# Appendix: Constant spin-torque efficiency and the quadratic barrier

A perpendicular macrospin under a collinear damping-like torque has the escape barrier $\Delta(1-I/I_c)^2$, in units of $k_BT$, if the torque efficiency does not depend on the magnetisation angle. This appendix follows that assumption through the derivation, replaces it by the angular dependence of a metallic spin valve, and evaluates the change for a model of a Co/Ni spin valve with a perpendicular polariser.

## 1. Model and conventions

The free layer has volume $V$, saturation magnetisation $M_s$ and unit magnetisation $\mathbf m$. Its energy is

$$E=KV(1-u^2),\qquad u=\mathbf m\cdot\hat{\mathbf z},\qquad \Delta=\frac{KV}{k_BT},$$

where $K>0$ includes the demagnetising contribution. There is no applied or stray field. The anisotropy field is then $B_k u\,\hat{\mathbf z}$ with $K=M_sB_k/2$.

The axis $\hat{\mathbf z}$ points along the magnetisation of the starting state, so escape begins at $u=1$. The fixed polariser is $\mathbf p=\sigma\hat{\mathbf z}$, with $\sigma=+1$ for a parallel start and $\sigma=-1$ for an antiparallel start. The current $I>0$ is a magnitude; its polarity is the one that destabilises the starting state. With $\gamma>0$ and Gilbert damping $\alpha>0$, the equation of motion without thermal noise is

$$\dot{\mathbf m}=-\gamma B_k u\,\mathbf m\times\hat{\mathbf z}+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma b(u)\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).\tag{1}$$

Here $b(u)$ is the strength of the damping-like torque, expressed as a field. Taking $\mathbf m\times$ of equation (1) and using $\mathbf m\cdot\dot{\mathbf m}=0$ eliminates $\dot{\mathbf m}$ from the right-hand side. The $z$ component becomes

$$\dot u=\frac{\gamma}{1+\alpha^2}(1-u^2)\,[\alpha B_k u-b(u)].\tag{2}$$

The precession angle has dropped out. The state $u=1$ loses stability when $b(1)=\alpha B_k$, which defines its critical current $I_c$. The torque is proportional to the current, so with $r=I/I_c$

$$b(u)=\alpha B_k\,r\,g(u),\qquad g(1)=1.\tag{3}$$

The function $g$ contains the whole angular dependence of the efficiency.

Thermal agitation is an isotropic white-noise field whose strength is unaffected by the current. For a distribution $P(u,t)$ that is uniform in the precession angle, it adds diffusion on the unit sphere:

$$\frac{\partial P}{\partial t}=-\frac{\partial}{\partial u}\left\{(1-u^2)\left[A\,(u-rg)P-D\frac{\partial P}{\partial u}\right]\right\},\qquad A=\frac{\alpha\gamma B_k}{1+\alpha^2}.\tag{4}$$

At zero current the stationary distribution must be $P\propto e^{\Delta u^2}$. This requires $D=A/(2\Delta)$.

## 2. Where the assumption enters

In a stationary state the probability flux in equation (4) is independent of $u$. It vanishes at the poles, hence everywhere. The stationary distribution is therefore $P\propto e^{-\Phi}$ with

$$\Phi'(u)=-2\Delta\,f(u),\qquad f(u)=u-r\,g(u).\tag{5}$$

Up to this point $g$ may be any smooth function. An effective potential thus exists with or without constant efficiency. The assumption enters at the integration of equation (5). If $g=1$,

$$\Phi(u)=-\Delta u^2+2\Delta r u+\text{const}.$$

Its maximum lies at $u=r$, and the barrier seen from $u=1$ is

$$\Phi(r)-\Phi(1)=2\Delta\int_r^1(u-r)\,du=\Delta(1-r)^2,\qquad 0<r<1.\tag{6}$$

The quadratic law is the area of a triangle: the net drive $u-r$ is a straight line with unit slope. A varying efficiency bends this line.

## 3. Efficiency of a spin valve

For a metallic spin valve take the Slonczewski form, in which the efficiency is proportional to $1/(1+\lambda\,\mathbf m\cdot\mathbf p)$. The asymmetry $\lambda$ is a constant with $0<\lambda<1/2$. Since $\mathbf m\cdot\mathbf p=\sigma u$, both starting states are described by one signed parameter,

$$\nu=\sigma\lambda,\qquad g(u)=\frac{1+\nu}{1+\nu u}.\tag{7}$$

A parallel start has $\nu=+\lambda$, and an antiparallel start has $\nu=-\lambda$. Let $I_\perp$ be the current at which the torque strength at $u=0$ equals $\alpha B_k$. The critical current is then

$$I_c=I_\perp(1+\nu).\tag{8}$$

The top of the barrier is a zero of $f$, hence of

$$q(u)=\nu u^2+u-r(1+\nu).$$

For $0<r<1$ and $|\nu|<1/2$ one has $q'(u)=1+2\nu u>0$ on $[-1,1]$, together with $q(0)<0$ and $q(1)=(1+\nu)(1-r)>0$. There is therefore one barrier top, and it lies in $0<u<1$:

$$u_s=\frac{\sqrt{1+4\nu r(1+\nu)}-1}{2\nu}.\tag{9}$$

Integrating equation (5) from $u_s$ to 1 gives the barrier $\mathcal B=\Delta\,\beta$ with

$$\beta=1-u_s^2-\frac{2r(1+\nu)}{\nu}\ln\frac{1+\nu}{1+\nu u_s}.\tag{10}$$

## 4. The first correction

The first-order term follows without expanding equation (10). Write

$$\beta(\nu)=2\int_{u_s(\nu)}^1 f(u,\nu)\,du.$$

Differentiation with respect to $\nu$ produces a term from the moving lower limit and a term from the integrand. The first vanishes because $f(u_s,\nu)=0$. At $\nu=0$ the derivative of $g$ is $1-u$, and the lower limit is $r$. Hence

$$\left.\frac{d\beta}{d\nu}\right|_{0}=-2r\int_r^1(1-u)\,du=-r(1-r)^2,$$

and the corrected barrier is

$$\boxed{\;\mathcal B=\Delta(1-r)^2\left[1-\nu r+O(\nu^2)\right],\qquad r=\frac{I}{I_c}\;}\tag{11}$$

A parallel start has a lower barrier than the quadratic law gives at the same $r$; an antiparallel start has a higher one. The sign follows from the path. On leaving the parallel state the magnetisation enters a region of larger efficiency, so the torque helps more than it did at $u=1$. On leaving the antiparallel state the efficiency falls.

The direction of the change holds beyond first order. The integrand $f$ is positive above $u_s$, and $\partial g/\partial\nu=(1-u)/(1+\nu u)^2$ is positive for $u<1$. Thus $d\beta/d\nu<0$ throughout $|\nu|<1/2$ at fixed $r$ with $0<r<1$.

The absolute first-order shift is $\Delta\lambda r(1-r)^2$ in magnitude. Its derivative with respect to $r$ is proportional to $(1-r)(1-3r)$, so it peaks at $r=1/3$. The relative shift $\lambda r$ instead grows linearly with current.

### Second order and the threshold

The next term has two sources. Expanding the efficiency gives

$$g=1+\nu(1-u)-u(1-u)\nu^2+O(\nu^3),$$

whose quadratic part contributes $r(1-r)^2(1+2r)\nu^2/3$ to $\beta$. The barrier top also moves by $\delta=\nu r(1-r)$ to first order, which adds $\delta^2$. Together,

$$\beta=(1-r)^2\left[1-\nu r+\frac{r(1+5r)}{3}\nu^2+O(\nu^3)\right].\tag{12}$$

The second-order term is positive for either starting state. It weakens the reduction for the parallel start and strengthens the increase for the antiparallel start.

Close to threshold $f$ can be linearised about $u=1$ at any $|\nu|<1/2$. Its value there is $1-r$, and its slope tends to $(1+2\nu)/(1+\nu)$. The triangular area gives

$$\beta\to\frac{1+\nu}{1+2\nu}(1-r)^2,\qquad r\to1.\tag{13}$$

The quadratic form survives the loss of constant efficiency, while the coefficient changes. A quadratic approach to threshold is therefore no proof that the efficiency is constant.

## 5. The same current in both states

Equation (11) compares states at equal fractions of their own critical currents. A comparison at equal current magnitude uses $y=I/I_\perp$ instead. From equation (8), $r=y/(1+\nu)$, and the drive becomes

$$f=u-\frac{y}{1+\nu u}=u-y+\nu yu+O(\nu^2).$$

The argument of Section 4 now yields

$$\mathcal B=\Delta\left[(1-y)^2+\nu y(1-y^2)+O(\nu^2)\right].\tag{14}$$

The sign of the correction has reversed. At equal current magnitude the parallel state has the higher barrier, because its critical current is higher. At equal $r$ this threshold shift has been divided out, and what remains is the variation of efficiency along the escape path. A quoted correction thus needs its current normalisation.

## 6. Escape time

The stationary potential also determines the escape time. Let $\tau$ be the mean time to pass from $u=1$ to a point $c$ beyond the barrier top. Solving the backward equation belonging to (4), with zero flux at $u=1$, gives

$$\tau=\frac1D\int_c^1\frac{e^{\Phi(u)}}{1-u^2}\int_u^1e^{-\Phi(v)}\,dv\,du.\tag{15}$$

For a high barrier and fixed $0<r<1$, the inner integral comes from the neighbourhood of $v=1$, where $\Phi$ is linear to leading order. It equals $e^{-\Phi(1)}/[2\Delta(1-r)]$. The outer integral comes from the neighbourhood of $u_s$, where $\Phi''=-2\Delta\kappa$. To leading order in $1/\Delta$,

$$\tau=\frac{1}{A(1-r)(1-u_s^2)}\sqrt{\frac{\pi}{\Delta\kappa}}\;e^{\mathcal B},\qquad \kappa=\frac{1+2\nu u_s}{1+\nu u_s}.\tag{16}$$

Dividing by the constant-efficiency time $\tau_0$ at the same $r$ separates the two effects:

$$\frac{\tau}{\tau_0}=\underbrace{\frac{1-r^2}{(1-u_s^2)\sqrt\kappa}}_{C}\;\exp\left\{\Delta[\beta-(1-r)^2]\right\}.\tag{17}$$

The factor $C$ does not contain $\Delta$. The barrier shift, by contrast, is multiplied by $\Delta$ before it is exponentiated.

## 7. Size in a model Co/Ni spin valve

Consider a circular Co/Ni free layer of diameter 40 nm and thickness 3 nm at 300 K, facing a perpendicular polariser. Its effective anisotropy density is assumed to be 70000 J/m³, and the efficiency asymmetry is assumed to be $\lambda=$ 0.3. The results below belong to this model. Its zero-current barrier is $\Delta=$ 63.7.

The table lists the constant-efficiency barrier, the magnitude of the first-order shift, and the full shifts from equation (10), all in units of $k_BT$. The first-order shift is negative for the parallel start and positive for the antiparallel start.

| $r=I/I_c$ | $\Delta(1-r)^2$ | First-order magnitude | Full shift, parallel start | Full shift, antiparallel start |
|---|---:|---:|---:|---:|
| 0.2 | 40.78 | 2.45 | -2.03 | 3.03 |
| 0.5 | 15.93 | 2.39 | -1.76 | 3.57 |
| 0.8 | 2.55 | 0.61 | -0.41 | 1.18 |

At $r=$ 0.5 the first-order relative change is 15 percent in magnitude. The full changes are −11.0 percent for the parallel start and 22.4 percent for the antiparallel start. Their unequal magnitudes reflect the second-order term in equation (12).

The plot below shows the shift of the barrier from $\Delta(1-r)^2$ against $r$ for both starting states, in full and to first order, with $\Delta=$ 63.7 and $\lambda=$ 0.3 held fixed. The full curve lies above its first-order counterpart in both cases, so the first-order term overstates the reduction for the parallel start and understates the increase for the antiparallel start. All the shifts vanish at zero current and at threshold.

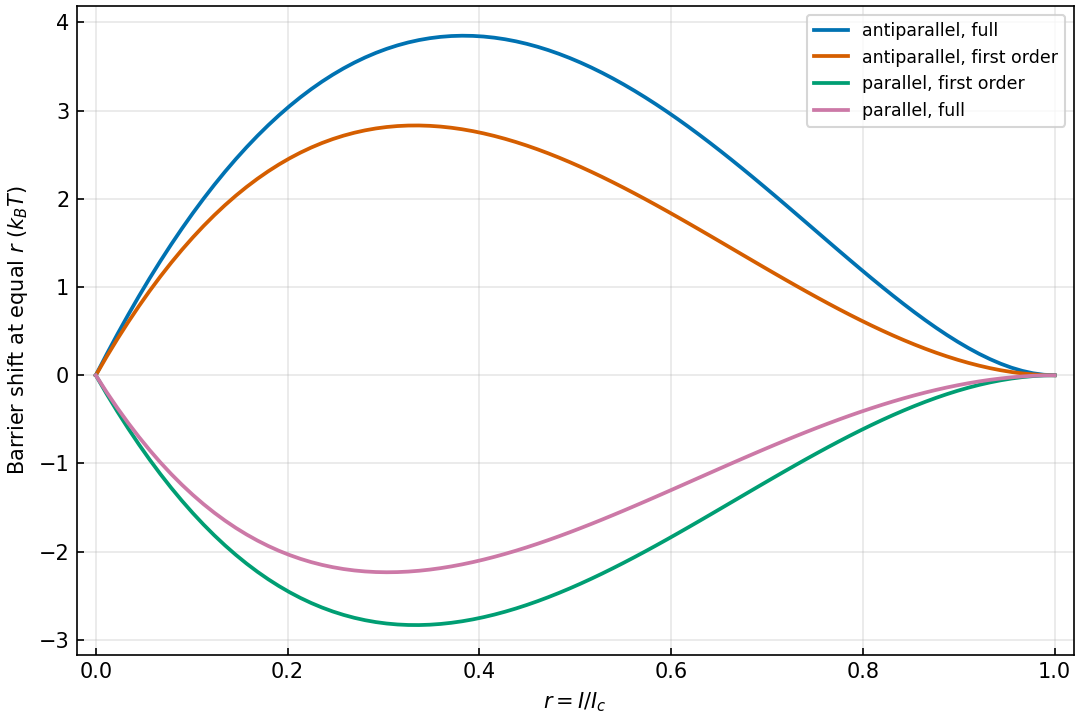

The escape time responds more strongly. At this $r$, equation (17) gives $\tau/\tau_0=$ 0.176 for the parallel start and 34.0 for the antiparallel start. The corresponding factors $C$ are 1.02 and 0.958, so the barrier shift accounts for most of the change in $\ln\tau$ in both cases.

At equal current magnitude, with $I/I_\perp=$ 0.5, the full barriers are 22.0 $k_BT$ for the parallel state and 7.18 $k_BT$ for the antiparallel state. Constant efficiency gives 15.9 $k_BT$ for both.

## 8. Effect on an extrapolated critical current

For constant efficiency, $\sqrt{\mathcal B/\Delta}=1-I/I_c$ is a straight line in the current, and its zero is the critical current. With angular dependence, the tangent at low current reaches zero elsewhere. At $r=0$ the barrier top is at $u=0$, and equation (10) gives

$$\sqrt\beta=1-r\,\frac{1+\nu}{\nu}\ln(1+\nu)+O(r^2).$$

Inserting equation (8), the tangent vanishes at

$$I_x=I_\perp\frac{\nu}{\ln(1+\nu)}=I_\perp\left[1+\frac{\nu}{2}+O(\nu^2)\right].\tag{18}$$

The true critical current is $I_\perp(1+\nu)$. Low-current extrapolation therefore recovers half of the asymmetry to first order. In the model spin valve the ratio of parallel to antiparallel critical currents is 1.86, whereas the ratio of the extrapolated values is 1.36. The zero-current intercept still gives $\Delta$, since the torque and its angular dependence vanish there together.